\section*{Optimal allocation of an edge placement budget between focus and etch maps}

\subsection*{Result}

Let source $i$ contribute $h_i v_i$ to the variance of an edge position, and let holding its variance at $v_i$ cost $c_i/v_i$, with all $c_i, h_i, v_i$ positive. If the total is fixed at $\sum_i h_i v_i = V$, the unique cheapest allocation and its cost are
\begin{equation}
v_i=\frac{V}{S}\sqrt{\frac{c_i}{h_i}},\qquad
C=\frac{S^2}{V},\qquad
S=\sum_j\sqrt{c_jh_j}.
\label{eq:result}
\end{equation}
At this optimum each source takes the same share of the variance as of the cost:
\begin{equation}
w_i=\frac{h_iv_i}{V}=\frac{c_i/v_i}{C}=\frac{\sqrt{c_ih_i}}{S}.
\label{eq:share}
\end{equation}

\subsection*{Two maps for a trench layer}

A wafer is divided into zones. In each zone, $n_f$ focus readings and $n_e$ readings of the etch bias (the change of trench width in etching) are averaged, and each average sets a correction. The model has these premises:
\begin{itemize}
\item Readings are independent and unbiased, with standard deviations $s_f$ and $s_e$, so the averages have variances $v_i=s_i^2/n_i$.
\item One reading takes time $t_i$. The cost is the measuring time per zone, $t_fn_f+t_en_e$.
\item An error $\varepsilon_i$ of a correction moves an edge by $g_i\varepsilon_i$. The etch error is shared equally by the two edges of the trench, so $g_e=1/2$.
\item $V=\sigma^2$ is the edge variance caused by the errors of these two corrections.
\end{itemize}
Hence $c_i=t_is_i^2$ and $h_i=g_i^2$. With $g_i>0$, and with site numbers treated as continuous, (\ref{eq:result}) becomes
\begin{equation}
n_i=\frac{g_is_i}{\sqrt{t_i}}\,\frac{S}{V},\qquad
S=g_fs_f\sqrt{t_f}+g_es_e\sqrt{t_e}.
\label{eq:sites}
\end{equation}

The model system has the assumed parameters $g_f=0.08$ (nm of edge shift per nm of focus error), $s_f=12$ nm, $s_e=1.2$ nm, $t_f=0.5$ s and $t_e=4$ s. The budget is $\sigma=0.3$ nm. The shares are $w_f=0.361$ and $w_e=0.639$, so the etch map takes the larger part of both variance and time. The optimum is $n_f=28.3$, $n_e=6.26$ and $C=39.2$ s per zone. Rounding up to 29 focus sites and 7 etch sites keeps the variance within budget, because each $v_i$ falls as $n_i$ rises. It adds less than $t_f+t_e$ to the time.

\subsection*{Question}

Starting from this optimum, one condition is changed at a time, and the plan is optimised again:
\begin{enumerate}
\item[(a)] a focus reading takes four times as long;
\item[(b)] the edge becomes twice as sensitive to focus;
\item[(c)] an etch reading takes a quarter of the time;
\item[(d)] the permitted $\sigma$ is reduced to 0.2 nm.
\end{enumerate}
In which direction, and by how much, do the two site numbers and the measuring time move?

\subsection*{Prediction by reasoning}

The two maps are coupled through $S$ in (\ref{eq:sites}). A change at one map therefore also alters the sampling of the other.

\textbf{(a)} Focus information becomes dearer. The plan buys less of it and lets the focus error grow. The etch error must then shrink, so etch sites are added. The total time rises, but by less than a factor of four, since only the focus term of $S$ doubles.

\textbf{(b)} The focus term of $S$ doubles here too, so the time rises by the same factor as in (a). The sampling responds differently: focus errors now do more harm, and focus sites are added. Etch sites are added as well, because the focus map claims a larger share of the fixed variance.

\textbf{(c)} Etch information becomes cheaper. More of it is bought, the etch contribution to the variance falls, and the focus map may be sampled more sparsely. The time falls.

\textbf{(d)} $S$ and the shares stay as they were. Both site numbers and the time grow as $1/\sigma^2$.

\subsection*{Prediction by calculation}

Let the term $\sqrt{c_ih_i}$ of one source be multiplied by $q$, while the other source $j$ and $V$ stay fixed. Then $S$ is multiplied by
\begin{equation}
\rho=1+w_i(q-1),\qquad \frac{C'}{C}=\rho^2,\qquad \frac{n_j'}{n_j}=\rho,
\label{eq:rho}
\end{equation}
where primes mark the new optimum. The response of the changed source depends on the cause:
\begin{equation}
\frac{n_i'}{n_i}=
\begin{cases}
\rho/q, & t_i\to q^2t_i,\\
q\rho, & g_i\to qg_i.
\end{cases}
\label{eq:own}
\end{equation}
Since $\rho/q=w_i+(1-w_i)/q$, a longer reading time ($q>1$) lowers $n_i$ and a shorter one raises it.

A longer focus reading time and a higher focus sensitivity move the number of focus sites in opposite directions, but raise the number of etch sites equally. The plot shows this for the model system, with site numbers relative to the starting optimum against the factor $q$ on the focus term of $S$; the etch parameters and $\sigma$ are fixed, and the initial focus share is $w_f=0.361$. The marked value $q=2$ belongs to changes (a) and (b).

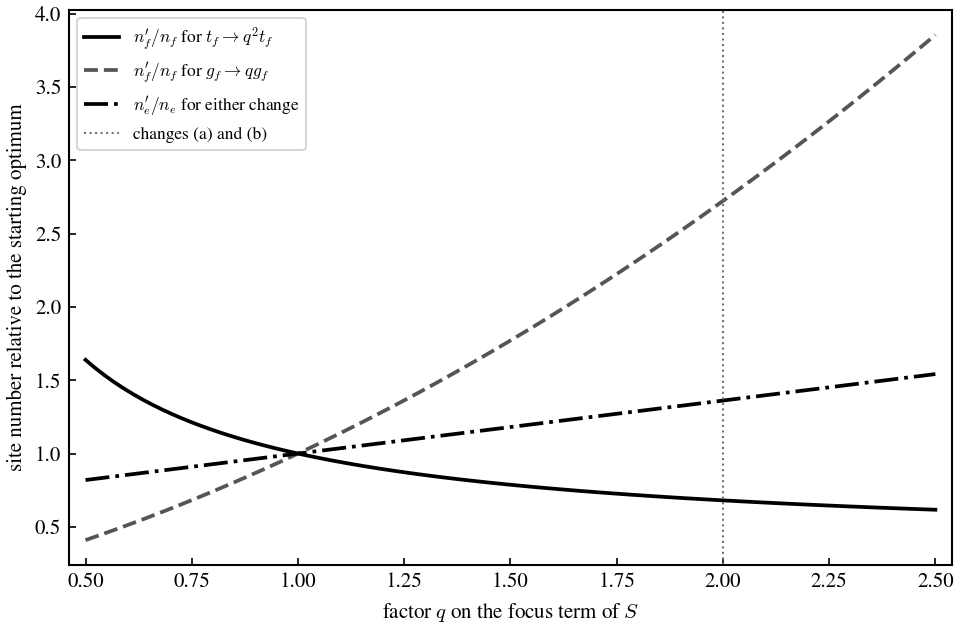

Changes (a) and (b) have $q=2$ at the focus map, hence $\rho=1+w_f=1.36$. Change (c) has $q=1/2$ at the etch map, hence $\rho=1-w_e/2=0.681$. Change (d) multiplies all three quantities by 2.25.

\begin{center}
\begin{tabular}{lcccc}
\hline
Condition & $n_f$ & $n_e$ & time per zone (s) & $C'/C$\\
\hline
start & 28.3 & 6.26 & 39.2 & 1\\
(a) $t_f\to4t_f$ & 19.3 & 8.53 & 72.7 & 1.85\\
(b) $g_f\to2g_f$ & 77.2 & 8.53 & 72.7 & 1.85\\
(c) $t_e\to t_e/4$ & 19.3 & 8.53 & 18.2 & 0.463\\
(d) smaller $\sigma$ & 63.8 & 14.1 & 88.2 & 2.25\\
\hline
\end{tabular}
\end{center}

The directions agree with the reasoning. For small changes, (\ref{eq:rho}) gives
\begin{equation}
\frac{\partial\ln C}{\partial\ln t_i}=w_i,\qquad
\frac{\partial\ln C}{\partial\ln g_i}=2w_i,\qquad
\frac{\partial\ln C}{\partial\ln\sigma}=-2.
\label{eq:log}
\end{equation}

\textbf{Value of reallocation.} Suppose the old ratio $n_f:n_e$ is kept. In (a) the old plan still meets the budget, and its time is multiplied by $1+w_f(q^2-1)$. In (b) its variance is multiplied by this same factor, so both site numbers, and with them the time, must be raised by it. In either case the excess over the new optimum is
\begin{equation}
C\left[1+w_f(q^2-1)-\rho^2\right]=C\,w_f(1-w_f)(q-1)^2,
\label{eq:excess}
\end{equation}
which is 9.05 s per zone for $q=2$.

\subsection*{Proof}

Multiply the cost by the variance and separate the terms with equal indexes from the pairs:
\begin{equation}
\Bigl(\sum_i\frac{c_i}{v_i}\Bigr)\Bigl(\sum_jh_jv_j\Bigr)
=S^2+\sum_{i<j}\left(\sqrt{\frac{c_ih_jv_j}{v_i}}-\sqrt{\frac{c_jh_iv_i}{v_j}}\right)^2 .
\label{eq:identity}
\end{equation}
Indeed, the equal-index terms give $\sum_ic_ih_i$. Each pair gives the two squared roots on the right, and their cross term $-2\sqrt{c_ih_ic_jh_j}$ cancels the corresponding term of $S^2$.

The second factor on the left is $V$, and the squares are not negative. Therefore the cost is at least $S^2/V$. Equality requires every square to vanish, that is,
\begin{equation}
\frac{v_i^2}{v_j^2}=\frac{c_i/h_i}{c_j/h_j}.
\end{equation}
Thus $v_i=k\sqrt{c_i/h_i}$ with a common $k>0$. The constraint gives $kS=V$, which fixes $k$ and proves (\ref{eq:result}). Inserting $v_i$ into $h_iv_i/V$ and into $(c_i/v_i)/C$ gives $\sqrt{c_ih_i}/S$ both times, which proves (\ref{eq:share}).

For the maps, $n_i=s_i^2/v_i$ with $\sqrt{c_i/h_i}=s_i\sqrt{t_i}/g_i$ gives (\ref{eq:sites}). Multiplying one term of $S$ by $q$ changes $S$ by $w_i(q-1)S$, which gives (\ref{eq:rho}). The prefactor $g_i/\sqrt{t_i}$ in (\ref{eq:sites}) then supplies the factors $1/q$ and $q$ in (\ref{eq:own}).